# The dipole series of H⁻ below $n=2$, inferred from resonance data

**Student:** I have three consecutive resonances from each of the odd-parity series $^1P$ and $^3P$ of H⁻ below the $n=2$ threshold, and the full width $W_0$ of the first one listed. The values are made for this exercise, and the energy zero is arbitrary.

| Series | $E_0$ (meV) | $E_1$ (meV) | $E_2$ (meV) | $W_0$ (meV) |
|---|---|---|---|---|
| $^1P$ | 12.873 | 40.395 | 41.340 | 0.038 |
| $^3P$ | 27.766 | 40.909 | 41.351 | 0.21 |

Each position has a standard error $\sigma$ of 0.005 meV and each width one of 5 %, all independent and with rounding included. I am to find the threshold and the dipole that binds the outer electron. But without a threshold I don't even have binding energies.

**Lecturer:** The spacings will supply it, once we have a model. Use atomic units, an infinitely heavy proton and no relativistic or radiative terms, so that $2s$ and $2p$ are degenerate. Put the inner electron at $\mathbf r_1$ and the outer one at $r\hat{\mathbf n}$. Beyond a radius $r_0$ the model keeps the $n=2$ channels, drops exchange, and represents the electron–atom interaction by its leading term, $\mathbf r_1\cdot\hat{\mathbf n}/r^2$. Treat $\mu=|\langle 2s|z_1|2p_z\rangle|$ as unknown.

**Student:** Neither $2s$ nor $2p$ has a dipole moment. Why should that term bind anything?

**Lecturer:** It couples them. For total orbital angular momentum $L=1$ and odd parity the channels are $(2s,p)$, $(2p,s)$ and $(2p,d)$, the second entry being the outer electron's wave. Within $n=2$, and up to a sign, $\mathbf r_1\cdot\hat{\mathbf n}$ turns $|2s\rangle Y_{10}$ into $\mu\sum_i|2p_i\rangle n_iY_{10}$, whose squared norm is $\mu^2$. Since $Y_{10}=\sqrt{3/4\pi}\,n_z$, the splitting

$$n_in_z=\tfrac13\delta_{iz}+\left(n_in_z-\tfrac13\delta_{iz}\right)$$

puts one third of that norm into the outer $s$ wave and two thirds into the $d$ wave. With the centrifugal terms, and channel phases that make the couplings positive, the potential matrix is $A/2r^2$, where

$$A=\begin{pmatrix}2&2\mu\sqrt{1/3}&2\mu\sqrt{2/3}\\ 2\mu\sqrt{1/3}&0&0\\ 2\mu\sqrt{2/3}&0&6\end{pmatrix}.$$

The channels share one threshold, so a single $r$-independent rotation decouples them. The eigenvalues $\Lambda=\lambda(\lambda+1)$ solve

$$(\Lambda-2)\left[(\Lambda-3)^2-9-4\mu^2\right]=0.$$

Two are positive. The third is $3-\sqrt{9+4\mu^2}$. When it lies below $-1/4$, we have $\lambda=-\tfrac12+ia$ with $a>0$ and $\Lambda=-a^2-\tfrac14$, so

$$\mu=\tfrac12\sqrt{\left(a^2+\tfrac{13}{4}\right)^2-9}.\tag{1}$$

**Student:** A $1/r^2$ potential has no length scale. It can't select energies.

**Lecturer:** The interior sets the scale, and the tail sets the ratio. Write $E=E_{\rm th}-\kappa^2/2$ with $\operatorname{Re}\kappa>0$. The attractive channel obeys

$$u''+\frac{a^2+1/4}{r^2}\,u=\kappa^2u,$$

and its decaying solution is $u=\sqrt r\,K_{ia}(\kappa r)$, with $K$ the modified Bessel function. For $|\kappa|r\ll1$,

$$u\propto\sqrt r\,\sin\left[a\ln(\kappa r/2)-\gamma\right],\qquad \gamma=\arg\Gamma(1+ia).$$

Assume that $|\kappa|r_0\ll1$ and that the interior imposes $u\propto\sqrt r\,\sin(a\ln r+\varphi)$ just outside $r_0$, with $\varphi$ independent of energy. This phase depends on the total spin. It is complex because the interior can eject an electron and leave H($1s$).

Matching requires $a\ln(\kappa/2)-\gamma=\varphi-k\pi$ with integer $k$. Choose the multiple of $\pi$ in $\varphi$ so that $k=0$ is your first entry. For complex energies $E_k-iW_k/2$ and binding energies $B_k=E_{\rm th}-E_k$,

$$B_k+\tfrac i2W_k=2e^{2(\varphi+\gamma)/a}R^{-k},\qquad R=e^{2\pi/a}.\tag{2}$$

This is the Gailitis–Damburg series: binding energies and widths shrink by the same factor $R$ at each step.

**Student:** It still contains the threshold I don't know.

**Lecturer:** Take differences. The spacings $D_1=E_1-E_0$ and $D_2=E_2-E_1$ equal $B_1(R-1)$ and $B_2(R-1)$, so

$$R=\frac{D_1}{D_2},\qquad a=\frac{2\pi}{\ln R},\qquad E_{\rm th}=E_2+\frac{D_2}{R-1}.\tag{3}$$

Then (1) gives $\mu$, while $B_0=E_{\rm th}-E_0$ and $W_0$ fix $\varphi$ through (2). We shall quote $B_0$ in place of $\operatorname{Re}\varphi$.

**Student:** Both spacings contain $E_1$. You can't add their errors as if they were independent.

**Lecturer:** So differentiate with respect to the positions themselves. To first order,

$$d\ln R=\frac{-dE_0+(1+R)\,dE_1-R\,dE_2}{D_1},$$

$$dE_{\rm th}=\frac{dE_0-2R\,dE_1+R^2dE_2}{(R-1)^2},$$

and $dB_0=dE_{\rm th}-dE_0$. Adding the independent contributions in quadrature gives

$$\sigma_{\ln R}=\frac{\sigma}{D_1}\sqrt{2(1+R+R^2)},$$

$$\sigma_{\rm th}=\sigma\,\frac{\sqrt{1+4R^2+R^4}}{(R-1)^2},\qquad \sigma_B=\sigma\,\frac{R\sqrt{2R^2-4R+8}}{(R-1)^2}.$$

For large $R$ the first two approach $\sqrt2\,\sigma/D_2$ and $\sigma$: the smaller spacing limits the ratio, and the highest member limits the threshold. The chain rule, applied to (3) and (1), yields

$$\sigma_R=R\,\sigma_{\ln R},\qquad \sigma_a=\frac{a^2}{2\pi}\,\sigma_{\ln R},\qquad \sigma_\mu=\frac{a\,(a^2+13/4)}{2\mu}\,\sigma_a.$$

Your data give these values:

| Parameter | $^1P$ | $^3P$ |
|---|---|---|
| $R$ | 29.12 ± 0.22 | 29.74 ± 0.48 |
| $a$ | 1.864 ± 0.004 | 1.852 ± 0.009 |
| $\mu$ (a.u.) | 3.008 ± 0.009 | 2.985 ± 0.018 |
| $E_{\rm th}$ (meV) | 41.374 ± 0.005 | 41.366 ± 0.005 |
| $B_0$ (meV) | 28.501 ± 0.007 | 13.600 ± 0.007 |

**Student:** Three parameters from three positions. Any rising triple with shrinking spacings would fit.

**Lecturer:** One triple tests nothing. But neither $A$ nor the threshold depends on spin, so the two series must agree on both. The thresholds differ by 0.95 and the dipoles by 1.2 standard errors of the respective difference. The inverse-variance mean of the dipoles is 3.004 ± 0.008 a.u.

Now compare with hydrogen. Its radial functions $f_{2s}=(1-r/2)e^{-r/2}/\sqrt2$ and $f_{2p}=re^{-r/2}/\sqrt{24}$ give

$$\mu=\frac1{\sqrt3}\left|\int_0^\infty f_{2s}f_{2p}\,r^3\,dr\right|=3,$$

within one standard error of that mean. This value makes $\Lambda=3-\sqrt{45}$, so $a$ is 1.860 and $R$ is 29.3.

**Student:** Then the same ratio should hold for $^1S$.

**Lecturer:** No, because the centrifugal terms change. For $L=0$ the channels are $(2s,s)$ and $(2p,p)$, with diagonal entries 0 and 2 and coupling $2\mu$. The lower eigenvalue is $1-\sqrt{37}$, so $a$ is 2.198 and $R$ is 17.4.

The ratio $R$ falls as the dipole $\mu$ grows, and the curve for $L=0$ stays below that for $L=1$, so the same dipole packs an $S$ series more tightly than a $P$ series. Each curve follows from the lowest eigenvalue of its channel matrix, with no other parameter. Your singlet ratio of 29.12, the horizontal line, meets the $L=1$ curve at $\mu$ = 3.008 a.u., next to the hydrogen value of 3.

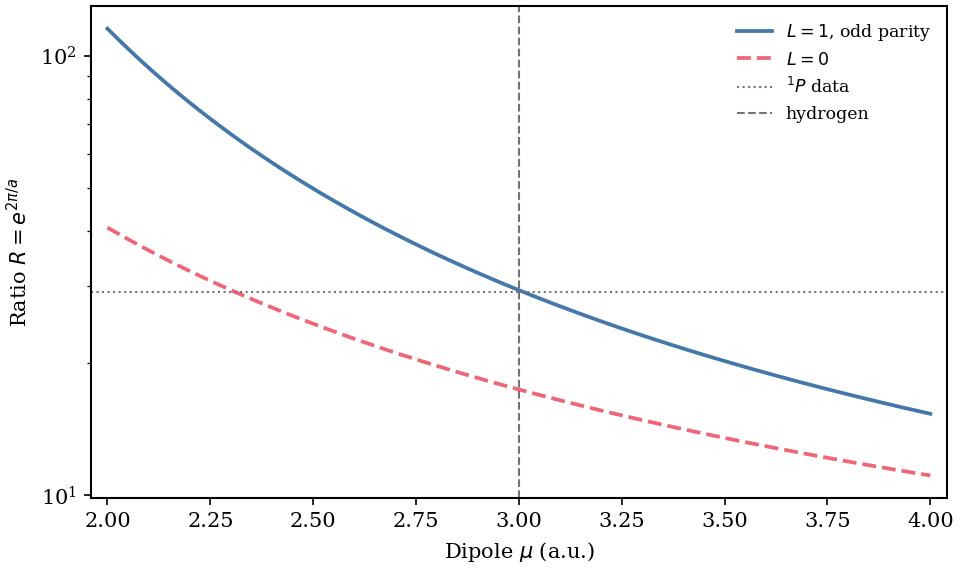

**Student:** Your error bars still assume a constant phase. Suppose it drifts with energy.

**Lecturer:** Let its real part drift in proportion to the binding energy, by $\varepsilon R^{-k}$ at member $k$. By (2), $B_k$ is multiplied by $\exp(2\varepsilon R^{-k}/a)$. To first order in $\varepsilon$, the relative change of $D_1$ is $(2\varepsilon/a)(1+1/R)$, and that of $D_2$ is $R$ times smaller. The inferred ratio is therefore biased by

$$\Delta\ln R=\frac{2\varepsilon}{a}\left(1-R^{-2}\right).$$

This equals one standard error when $\varepsilon$ is 0.0071 rad for the singlet or 0.015 rad for the triplet.

**Student:** And the widths? If both series feel the same tail, why do those differ so much?

**Lecturer:** They measure the interior. Put $t=W_0/2B_0$. The argument of (2) gives

$$\eta\equiv\operatorname{Im}\varphi=\frac a2\arctan t,$$

which is 6.2 × 10⁻⁴ for the singlet and 0.0071 for the triplet. Its differential is

$$\frac{d\eta}{\eta}=\frac{da}{a}+g\left(\frac{dW_0}{W_0}-\frac{dB_0}{B_0}\right),\qquad g=\frac{t}{(1+t^2)\arctan t}\le1.$$

The width, with standard error $\sigma_W$, is independent of the positions. Whatever the correlation between $a$ and $B_0$, then,

$$\left(\frac{\sigma_\eta}{\eta}\right)^2\le\left(\frac{\sigma_W}{W_0}\right)^2+\left(\frac{\sigma_a}{a}+\frac{\sigma_B}{B_0}\right)^2.$$

The resulting bounds on the relative error are 5.01 % and 5.03 %, both dominated by the width.

Finally, in $\sin(a\ln r+\varphi)$ the outgoing wave $r^{ia}$ has an amplitude proportional to $e^{-\eta}$ and the incoming wave one proportional to $e^{\eta}$. An electron reaching the interior is thus lost to the $1s$ continuum with probability $1-e^{-4\eta}$, which for your data is 0.25 % in $^1P$ and 2.8 % in $^3P$.